# Fano profile of one discrete state in one continuum

## Problem

A discrete state $|\varphi\rangle$ is coupled to one continuum $|E\rangle$. Find

- (a) the eigenstates of the coupled system,
- (b) their normalisation,
- (c) the line profile for transitions from a state $|i\rangle$,
- (d) the zero and the maximum of the profile,
- (e) the differential conductance of a tunnelling model of a Co atom on Au(111).

**Premises and conventions.**

1. The states satisfy $\langle\varphi|\varphi\rangle=1$, $\langle E'|E\rangle=\delta(E'-E)$ and $\langle\varphi|E\rangle=0$. The continuum is normalised per unit energy, so $|V_E|^2$ below is an energy.
2. The Hamiltonian has the matrix elements
$$\langle\varphi|H|\varphi\rangle=E_0,\qquad \langle E'|H|\varphi\rangle=V_{E'},\qquad \langle E'|H|E''\rangle=E'\delta(E'-E'').$$
3. The energy $E$ lies inside the continuum. There $V_E$ and $t_E=\langle E|T|i\rangle$ are smooth and nonzero.
4. The transition operator $T$ acts to lowest order. Phases can be chosen so that $V_E$, $t_E$ and $\langle\varphi|T|i\rangle$ are real.

The symbol $\mathrm P$ denotes the Cauchy principal value.

## (a) Eigenstates

Write
$$|\Psi_E\rangle=a_E|\varphi\rangle+\int dE'\,b_E(E')|E'\rangle .$$
Projecting $H|\Psi_E\rangle=E|\Psi_E\rangle$ on $\langle\varphi|$ and on $\langle E'|$ gives
$$E_0a_E+\int dE'\,V_{E'}^*b_E(E')=E\,a_E,\qquad (E-E')\,b_E(E')=V_{E'}a_E .$$

If $a_E$ were zero, the second equation would give $b_E(E')\propto\delta(E-E')$. The first would then require $V_E^*=0$, contrary to premise 3. Hence $a_E\neq0$.

Division by $E-E'$ leaves a delta function free, because $(E-E')\delta(E-E')=0$. The general solution is therefore
$$b_E(E')=\left[\mathrm P\frac1{E-E'}+z(E)\,\delta(E-E')\right]V_{E'}a_E .$$

Insert this into the first equation and divide by $a_E$:
$$E=E_0+F(E)+z(E)|V_E|^2,\qquad F(E)=\mathrm P\!\int dE'\,\frac{|V_{E'}|^2}{E-E'} .$$
Thus
$$z(E)=\frac{E-E_0-F(E)}{|V_E|^2}.$$

## (b) Normalisation

The overlap of two eigenstates contains a product of two principal values. The Poincaré–Bertrand theorem gives
$$\mathrm P\frac1{\bar E-E'}\,\mathrm P\frac1{E-E'}=\mathrm P\frac1{\bar E-E}\left[\mathrm P\frac1{E-E'}-\mathrm P\frac1{\bar E-E'}\right]+\pi^2\delta(\bar E-E)\,\delta(E'-E).$$

Multiply by $|V_{E'}|^2$, integrate over $E'$, and add the terms that contain $z$:
$$\begin{aligned}\langle\Psi_{\bar E}|\Psi_E\rangle=a_{\bar E}^*a_E\Big\{&1+\mathrm P\frac{F(E)-F(\bar E)+z(E)|V_E|^2-z(\bar E)|V_{\bar E}|^2}{\bar E-E}\\&+|V_E|^2\left[\pi^2+z(E)^2\right]\delta(\bar E-E)\Big\}.\end{aligned}$$

By (a), $F(E)+z(E)|V_E|^2=E-E_0$. The numerator of the fraction is therefore $E-\bar E$, the fraction equals $-1$, and it cancels the leading 1. The requirement $\langle\Psi_{\bar E}|\Psi_E\rangle=\delta(\bar E-E)$ then fixes
$$|a_E|^2=\frac1{|V_E|^2(\pi^2+z^2)}=\frac{|V_E|^2}{(E-E_0-F)^2+\pi^2|V_E|^4}.$$

Where $V_E$ and $F$ are constant, this is a Lorentzian centred at $E_0+F$. It falls to half its maximum at $|E-E_0-F|=\pi|V_E|^2$, so its full width at half maximum is
$$\Gamma=2\pi|V_E|^2 .$$

## (c) Line profile

Define the discrete state with its admixture of the continuum,
$$|\Phi\rangle=|\varphi\rangle+\mathrm P\!\int dE'\,\frac{V_{E'}}{E-E'}|E'\rangle .$$
The coefficients from (a) give
$$\langle\Psi_E|T|i\rangle=a_E^*\left[\langle\Phi|T|i\rangle+zV_E^*t_E\right].$$

Introduce
$$q=\frac{\langle\Phi|T|i\rangle}{\pi V_E^*\,\langle E|T|i\rangle},\qquad \varepsilon=\frac z\pi=\frac{2(E-E_0-F)}{\Gamma}.$$
The amplitude becomes $\pi a_E^*V_E^*t_E\,(q+\varepsilon)$. By (b), $\pi^2|a_E|^2|V_E|^2=\pi^2/(\pi^2+z^2)=1/(1+\varepsilon^2)$. By premise 4, $q$ is real. Therefore
$$|\langle\Psi_E|T|i\rangle|^2=|t_E|^2\,\frac{(q+\varepsilon)^2}{1+\varepsilon^2}.$$

Let $\sigma_0$ be the cross section for the transition to the uncoupled continuum state $|E\rangle$. The kinematic factors are the same in both cases, so
$$\boxed{\;\sigma=\sigma_0\,\frac{(q+\varepsilon)^2}{1+\varepsilon^2}\;}$$

## (d) Zero and maximum

Take $q$, $F$, $\Gamma$ and $\sigma_0$ as constant across the line, and set $f(\varepsilon)=(q+\varepsilon)^2/(1+\varepsilon^2)$.

The numerator vanishes at $\varepsilon=-q$ and nowhere else. For the maximum, expand $(1+q^2)(1+\varepsilon^2)-(q+\varepsilon)^2=(1-q\varepsilon)^2$, which gives
$$1+q^2-f(\varepsilon)=\frac{(1-q\varepsilon)^2}{1+\varepsilon^2}\ge0 .$$
Hence $f\le1+q^2$. For $q\ne0$ equality holds at $\varepsilon=1/q$. For $q=0$ the bound 1 is approached as $|\varepsilon|\to\infty$ and is not reached.

## (e) Tunnelling model of a Co atom on Au(111)

**From transition strength to conductance.** Let $|\varphi\rangle$ be a level on the Co atom, $|E\rangle$ the Au(111) continuum and $|i\rangle$ a tip state. Electrons are independent, the temperature is zero, and both spins have equal matrix elements. Energies are measured from the Fermi energy of the sample, $U$ is the sample bias relative to the tip, and $e>0$.

The tip density of states $\rho_t$, summed over spin, is constant. The matrix elements of $T$ are the same for all tip states in the bias window, and the bias leaves the sample levels unchanged. The golden rule gives the current
$$I(U)=\frac{2\pi e\rho_t}{\hbar}\int_0^{eU}dE\,|\langle\Psi_E|T|i\rangle|^2 .$$
Differentiation with respect to $U$ gives a factor $e$ and the integrand at $E=eU$:
$$\frac{dI}{dU}=G_0\,\frac{(q+\varepsilon)^2}{1+\varepsilon^2},\qquad G_0=\frac{2\pi e^2\rho_t|t_E|^2}{\hbar},\qquad \varepsilon=\frac{2(eU-E_0-F)}{\Gamma}.$$

**Shift and asymmetry.** Let the continuum extend from $-B_1$ to $B_2$, with constant real $V_E=V$ and $t_E=t_c$. Write $t_d=\langle\varphi|T|i\rangle$ and $r=t_d/(Vt_c)$. The principal-value integral is
$$L(E)=\mathrm P\!\int_{-B_1}^{B_2}\frac{dE'}{E-E'}=\ln\frac{B_1+E}{B_2-E}.$$
It follows that
$$F=V^2L,\qquad \langle\Phi|T|i\rangle=t_d+Vt_cL,\qquad q=\frac{r+L}\pi .$$

**Numbers.** All five parameters are assumed: $E_0=$ 6 meV, $V^2=$ 2 meV, $B_1=$ 8 eV, $B_2=$ 4 eV and $r=$ 1.5. The results below belong to this model.

With $L$ held at its value at the Fermi energy, $L(0)=\ln(B_1/B_2)=$ 0.693:

- $F=V^2L=$ 1.39 meV
- $\Gamma=2\pi V^2=$ 12.6 meV
- $q=(r+L)/\pi=$ 0.698
- $E_0+F=$ 7.39 meV

The zero lies at $eU=E_0+F-q\Gamma/2$, and the maximum at $eU=E_0+F+\Gamma/(2q)$.

Compared with the profile for $r=$ 1.5, the one for $r=0$ is closer to a symmetric dip, while the one for $r=4$ has a higher peak. The curves show $(dI/dU)/G_0$ against the sample bias, with $E_0=$ 6 meV, $V^2=$ 2 meV and $L=L(0)=$ 0.693 held fixed. As $r$ increases, the zero moves to lower bias and the maximum moves down towards the resonance energy $E_0+F$.

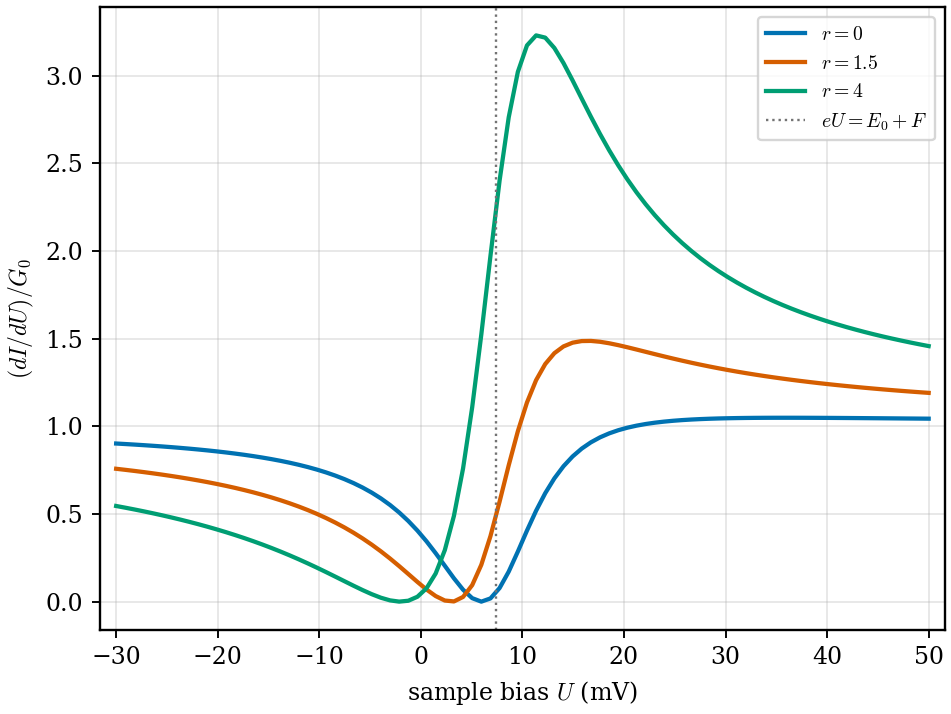

| Point | $U$ (mV) | $\varepsilon$ | $(dI/dU)/G_0$ |
|---|---:|---:|---:|
| Fermi energy | 0 | −1.18 | 0.0957 |
| Zero | 3 | −0.698 | 0 |
| Resonance energy | 7.39 | 0 | 0.487 |
| Maximum | 16.4 | 1.43 | 1.49 |

**Check of the constant $L$.** In the zero condition $L$ cancels:
$$eU=E_0+V^2L-\pi V^2\,\frac{r+L}{\pi}=E_0-rV^2 .$$
The zero is therefore unchanged when $L$ varies with energy. At the bias of the tabulated maximum, the expression with $L(eU)$ gives $(dI/dU)/G_0=$ 1.4901, against 1.4873 with $L(0)$. The two agree within one percent.

**Result.** The model's differential conductance vanishes at $U=$ 3 mV and reaches 1.49 $G_0$ at $U=$ 16.4 mV.